# Large-sample error of the fitted Weibull parameters

## The statement and its conventions

**What is measured.** A batch of $n$ nominally identical substrates is broken in four-point bending. The strength $s$ of each is the tensile surface stress in the inner span at fracture. The data are complete: each specimen breaks and each strength is recorded. The strengths are taken to be independent, with failure probability

$$P(s)=1-\exp\left[-(s/s_0)^m\right],\qquad s>0 .$$

The modulus $m>0$ and the characteristic strength $s_0$ are both unknown, and $s_0$ belongs to this specimen size and loading. Write $x=\ln s$ and $u=\ln s_0$, with stresses in one fixed unit. A hat marks an estimate, a bar a sample mean, and $\mathrm E$ an expectation.

**What is claimed.** As $n\to\infty$, the scaled errors $\sqrt n(\hat m-m)$ and $\sqrt n(\hat u-u)$ of the maximum-likelihood estimates become jointly normal with zero mean, and

$$\frac{\operatorname{sd}(\hat m)}{m}=\frac{\sqrt6}{\pi\sqrt n}=\frac{ 0.780 }{\sqrt n},\qquad \operatorname{sd}(\ln\hat s_0)=\frac{1}{m\sqrt n}\sqrt{1+\frac{6(1-\gamma)^2}{\pi^2}}=\frac{ 1.053 }{m\sqrt n}. \tag{1}$$

Here $\gamma=$ 0.5772 is Euler's constant, and the standard deviations and variances of estimates refer to the limiting normal law. Two abbreviations are used throughout: $c=1-\gamma$ and $v=\pi^2/6$.

**One variable carries the randomness.** Define

$$Y=m(x-u),\qquad Z=e^{Y}=(s/s_0)^m .$$

The probability that $Z$ exceeds $z$ is $e^{-z}$. Thus $Z$ is a unit exponential variable, whatever the values of $m$ and $s_0$.

**What is maximised.** The logarithm of the density $dP/ds$ for one specimen, and its first derivatives, are

$$\ell=\ln m-x+Y-Z,\qquad \partial_m\ell=\frac{1+Y(1-Z)}{m},\qquad \partial_u\ell=m(Z-1). \tag{2}$$

Set the sample sum of each derivative to zero. The equation for $u$ gives $\hat s_0$ in terms of $\hat m$, and inserting it in the other leaves one equation for $\hat m$:

$$\hat s_0^{\,\hat m}=\overline{s^{\hat m}},\qquad \frac1{\hat m}+\bar x-\frac{\overline{x\,s^{\hat m}}}{\overline{s^{\hat m}}}=0 . \tag{3}$$

These equations define the estimates. From this point the two routes share no step.

## Route 1: invert the Fisher information

**The theorem behind the step.** For a regular model, the likelihood equations have a root that converges to the true parameters and is asymptotically normal with covariance $J^{-1}/n$. The information per specimen is the matrix

$$J_{ab}=-\mathrm E[\partial_a\partial_b\ell],\qquad a,b\in\{m,u\}.$$

The conditions for regularity are checked after the two derivations.

**Why a single inverse appears.** Differentiating $\int e^{\ell}\,ds=1$ once shows that the score, the vector with components $\partial_a\ell$, has zero mean. Differentiating again gives the information identity

$$\mathrm E[\partial_a\ell\,\partial_b\ell]=-\mathrm E[\partial_a\partial_b\ell]=J_{ab}.$$

To first order, the error of the estimates is $J^{-1}$ times the sample mean of the score. That mean has covariance $J/n$, so the error has covariance $J^{-1}JJ^{-1}/n=J^{-1}/n$.

**Which root the theorem means.** In the variables $m$ and $q=mu$, one has $Y=mx-q$, and the second differential of $\ell$ is

$$-\frac{(\delta m)^2}{m^2}-Z\,(x\,\delta m-\delta q)^2 .$$

This is negative for any nonzero displacement. The log-likelihood is therefore strictly concave in these variables and has at most one stationary point. The root of the theorem is the maximum defined by (3).

**The second derivatives.** Use $\partial_mY=Y/m$, $\partial_uY=-m$ and $dZ=Z\,dY$ in (2):

$$\partial_m^2\ell=-\frac{1+ZY^2}{m^2},\qquad \partial_m\partial_u\ell=Z-1+ZY,\qquad \partial_u^2\ell=-m^2Z .$$

Three expectations are needed, those of $Z$, $ZY$ and $ZY^2$.

**Where Euler's constant and $\pi^2$ enter.** All three follow from Euler's integral,

$$\mathrm E[Z^t]=\int_0^\infty z^te^{-z}\,dz=\Gamma(1+t),\qquad t>-1 .$$

Each derivative with respect to $t$ brings down a factor $Y=\ln Z$, so $\mathrm E[ZY^k]=\Gamma^{(k)}(2)$. The digamma function $\psi=\Gamma'/\Gamma$ has $\psi(1)=-\gamma$ and $\psi'(1)=\pi^2/6$. Its recurrence $\psi(t+1)=\psi(t)+1/t$ gives $\psi(2)=c$ and $\psi'(2)=v-1$. With $\Gamma(2)=1$ and $\Gamma''=\Gamma\,(\psi^2+\psi')$,

$$\mathrm E[Z]=1,\qquad \mathrm E[ZY]=c,\qquad \mathrm E[ZY^2]=c^2+v-1 .$$

**The cancellation in the determinant.** In the order $(m,u)$,

$$J=\begin{pmatrix}(v+c^2)/m^2&-c\\-c&m^2\end{pmatrix},\qquad \det J=(v+c^2)-c^2=v .$$

Both $m$ and Euler's constant drop out of the determinant. The covariance matrix is

$$\frac{J^{-1}}{n}=\frac1{nv}\begin{pmatrix}m^2&c\\c&(v+c^2)/m^2\end{pmatrix}. \tag{4}$$

Its diagonal entries are $6m^2/(\pi^2n)$ and $(1+c^2/v)/(m^2n)$, and their square roots give (1).

**Invert first, then read the diagonal.** The reciprocal of a diagonal entry of $nJ$ is the variance of one estimate when the other parameter is known. With $s_0$ known, the coefficient 0.780 in (1) would be $1/\sqrt{v+c^2}=$ 0.741. With $m$ known, the coefficient 1.053 would be 1. The increase comes from the correlation of the two estimates, which by (4) is $c/\sqrt{v+c^2}=$ 0.313.

## Route 2: propagate the scatter of sample means

**Remove the parameters first.** This route treats (3) as a rule for computing two numbers from data, and uses neither the information matrix nor the gamma function. Put $\hat r=\hat m/m$ and $\hat d=m(\hat u-u)$. Substituting $x=u+Y/m$ in (3) gives

$$g_n(\hat r)=0,\qquad g_n(r)=\frac1r+\bar Y-\frac{\overline{Ye^{rY}}}{\overline{e^{rY}}},\qquad \hat d=\frac1{\hat r}\ln\overline{e^{\hat rY}} . \tag{5}$$

Neither $m$ nor $s_0$ appears. At each $n\ge2$, the error of $\hat m$ therefore scales as $m$, and that of $\hat u$ as $1/m$.

**The mean and variance of $Y$ from waiting times.** Let $M_N$ be the largest of $N$ independent unit exponential lifetimes. Because the exponential law has no memory, the intervals between successive expiries are independent exponentials with rates $N,N-1,\dots,1$. Their sum is $M_N$, so

$$\mathrm E[M_N]=\sum_{k=1}^N\frac1k,\qquad \operatorname{Var}M_N=\sum_{k=1}^N\frac1{k^2}.$$

The distribution function of $M_N$ is $(1-e^{-t})^N$, which is also that of $-\ln(1-e^{-Z/N})$. Represent $M_N$ by this expression and put $\varepsilon=Z/N$. Then

$$M_N-\ln N+Y=\ln\frac{\varepsilon}{1-e^{-\varepsilon}} .$$

The right side lies between 0 and $\varepsilon$, because $\varepsilon e^{-\varepsilon}\le1-e^{-\varepsilon}\le\varepsilon$. Hence $M_N-\ln N$ tends to $-Y$ in mean square. The definition of Euler's constant and the sum $\sum_{k=1}^{\infty}k^{-2}=\pi^2/6$ now give

$$\mathrm E[Y]=-\gamma,\qquad \operatorname{Var}Y=v .$$

**One integration by parts supplies the rest.** Let $G(z)$ vanish at zero, have an integrable derivative there, and grow no faster than a power, as does its derivative. Integration against $e^{-z}$ gives

$$\mathrm E[G(Z)]=\mathrm E[G'(Z)] . \tag{6}$$

Put $V=Y-c$, so that $\mathrm E[V]=-1$ and $\mathrm E[V^2]=v+1$. Choosing in turn $G=z$, $G=z(\ln z-c)$ and $G=z(\ln z-c)^2$ yields

$$\mathrm E[Z]=1,\qquad \mathrm E[ZV]=\mathrm E[V+1]=0,\qquad \mathrm E[ZV^2]=\mathrm E[V(V+2)]=v-1 .$$

**Why the root exists and converges.** The derivative $g_n'(r)$ equals $-1/r^2$ minus the variance of the sample values of $Y$ weighted by $e^{rY}$, so $g_n$ decreases strictly. It runs from $+\infty$ at $r\to0$ to $\bar Y-\max Y$ at $r\to\infty$. The latter is negative unless all strengths coincide, an event of probability zero for $n\ge2$. There is thus one root.

By the law of large numbers, $g_n$ tends to the strictly decreasing function $g$ obtained by replacing sample means with expectations. The moments just found give

$$g(1)=1+\mathrm E[V]-\mathrm E[ZV]=0,\qquad g'(1)=-1-\mathrm E[ZV^2]=-v .$$

With probability tending to one, $g_n$ changes sign within any fixed interval around 1. Therefore $\hat r\to1$ in probability.

**The linearisation.** Write $\simeq$ for equality up to a remainder that tends to zero in probability even after multiplication by $\sqrt n$. Since $\bar Z\to1$ and $\overline{ZV}$ is of order $n^{-1/2}$,

$$g_n(1)=1+\bar V-\frac{\overline{ZV}}{\bar Z}\simeq\bar W,\qquad W=1+V-ZV .$$

The mean value theorem, with the slope tending to $-v$, turns $g_n(\hat r)=0$ into $\bar W-v(\hat r-1)\simeq0$.

For $\hat d$, consider the function $r^{-1}\ln\overline{e^{rY}}$ in (5). At $r=1$ its value is $\ln\bar Z\simeq\bar Z-1$, and its slope is $\overline{ZY}/\bar Z-\ln\bar Z$, which tends to $c$. Together these give

$$\hat r-1\simeq\frac{\bar W}{v},\qquad \hat d\simeq(\bar Z-1)+c\,\frac{\bar W}{v}. \tag{7}$$

Each error is now a sample mean of independent terms with zero expectation.

**The variances without expanding $W^2$.** Take two functions $G_1$ and $G_2$ of the kind allowed in (6), with square-integrable derivatives at zero. Applying (6) to their product gives $\mathrm E[G_1G_2]=\mathrm E[G_1'G_2+G_1G_2']$, and hence

$$\mathrm E[(G_1'-G_1)(G_2'-G_2)]=\mathrm E[G_1'G_2'] .$$

Both random terms in (7) have this form. The choice $G=z(\ln z-c)$ has $G'(Z)=Y+\gamma$ and $G'-G=W$. The choice $G=z$ has $G'=1$ and $G'-G=1-Z$. The three pairings give

$$\mathrm E[W^2]=\mathrm E[(Y+\gamma)^2]=v,\qquad \mathrm E[(1-Z)^2]=1,\qquad \mathrm E[W(1-Z)]=\mathrm E[Y+\gamma]=0 .$$

**The last step.** By the central limit theorem, $\sqrt n\,\bar W$ and $\sqrt n(\bar Z-1)$ become independent normal variables with variances $v$ and 1. Equation (7) then gives

$$\operatorname{Var}\hat r=\frac{v}{nv^2}=\frac{6}{\pi^2n},\qquad \operatorname{Var}\hat d=\frac1n\left(1+\frac{c^2}{v}\right),\qquad \operatorname{Cov}(\hat r,\hat d)=\frac{c}{nv}.$$

Restoring $\hat m=m\hat r$ and $\hat u=u+\hat d/m$ reproduces (1) and the whole of (4). In the variance of $\hat d$, the term 1 is the scatter that remains when $m$ is known. The term $c^2/v=$ 0.109 is passed on from the error of $\hat m$.

## What each route assumes

**Common premises.** Both routes take independent, uncensored strengths from a single two-parameter Weibull law, with zero threshold stress and the same $m$ and $s_0$ for each specimen. Both take the stresses as known without error, fit both parameters by (3), and let $n\to\infty$ at fixed $m$ and $s_0$. By (3), a calibration factor common to all stresses multiplies $\hat s_0$ and leaves $\hat m$ unchanged, so its uncertainty is not contained in (1).

**Route 1 assumes a regular likelihood.** Its conditions hold here as follows.

- The support $s>0$ does not depend on the parameters, and distinct parameter pairs give distinct distributions.
- The true pair lies inside the open region $m>0$, $-\infty<u<\infty$.
- Near the true pair, the first three derivatives of $\ell$ are bounded by a constant times $(1+|Y|^3)(1+Z^2)$, which has finite expectation.
- The density of $x$ is smooth in the parameters and decays at least exponentially in both tails, locally uniformly in them. This permits differentiation under the integral.
- $J$ is positive definite, since its diagonal entries and its determinant are positive.

The information identity also requires that the fitted family contain the true distribution.

**Route 2 assumes limit theorems for sample means.** The central limit theorem needs finite variances of $W$ and $Z$, which were computed above. The mean value step needs the slopes to converge uniformly near $r=1$. They do, because for $1/2\le r\le3/2$ the terms $e^{rY}$, $|Y|e^{rY}$ and $Y^2e^{rY}$ are bounded by $(1+Y^2)(1+Z^2)$, which has finite expectation.

No likelihood theorem is used. The variance of $\hat r$ arises as $\mathrm E[W^2]/[n\,g'(1)^2]$, with numerator and slope calculated separately. Their relation $\mathrm E[W^2]=-g'(1)=v$ is derived from the exponential law of $Z$, and takes the place of the information identity.

## The result for 50 alumina substrates

**The size of the errors.** Represent the batch by a model with assumed values $m=$ 10 and $s_0=$ 350 MPa. The figures below belong to this model, and are the limiting law evaluated at $n=$ 50.

The relative standard deviation of $\hat m$ is 11.0 %, whatever the modulus, so that here $\operatorname{sd}(\hat m)=$ 1.10. The standard deviation of $\ln\hat s_0$ is 0.0149, which to first order is 5.21 MPa in $\hat s_0$.

**From a standard deviation to a range.** Since $\ln\hat r\simeq\hat r-1$, the normal law can be applied to the logarithms of both estimates. Its central 95 % range spans 1.96 standard deviations on either side. For $\hat m$ this runs from 8.06 to 12.4, and for $\hat s_0$ from 340 to 360 MPa. Bringing the relative standard deviation of $\hat m$ down to 5 % takes 244 substrates according to (1).

**A low failure probability needs the covariance too.** The strength $s_p$ at failure probability $p$ obeys $\ln s_p=u+y_p/m$, where $y_p=\ln[-\ln(1-p)]$. By (7), the error of its estimate is

$$m(\ln\hat s_p-\ln s_p)\simeq\hat d-y_p(\hat r-1)\simeq(\bar Z-1)+(c-y_p)\frac{\bar W}{v}.$$

The two terms on the right are uncorrelated, so

$$\operatorname{sd}(\ln\hat s_p)=\frac1{m\sqrt n}\sqrt{1+\frac{(c-y_p)^2}{v}} .$$

At $p=$ 1 % the model has $s_p=$ 221 MPa and $\operatorname{sd}(\ln\hat s_p)=$ 0.0572, which is 3.84 times the standard deviation of $\ln\hat s_0$.

The scatter of $\ln\hat s_p$ rises steadily towards low failure probabilities from a minimum at $y_p=c$, or $p=$ 78 %, where it touches the value $1/(m\sqrt n)$ that holds when $m$ is known. The figure plots this standard deviation against $p$ for $n=$ 50 and $m=$ 10, together with the result of keeping only the diagonal of (4). Omitting the covariance understates the error wherever $s_p<s_0$, by 7.5 % of its value at $p=$ 1 %.

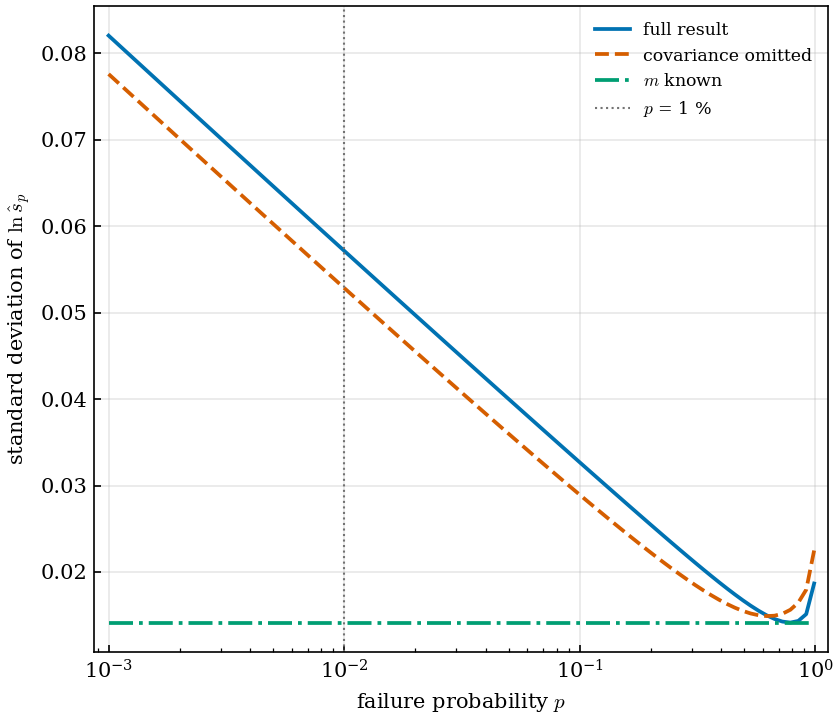

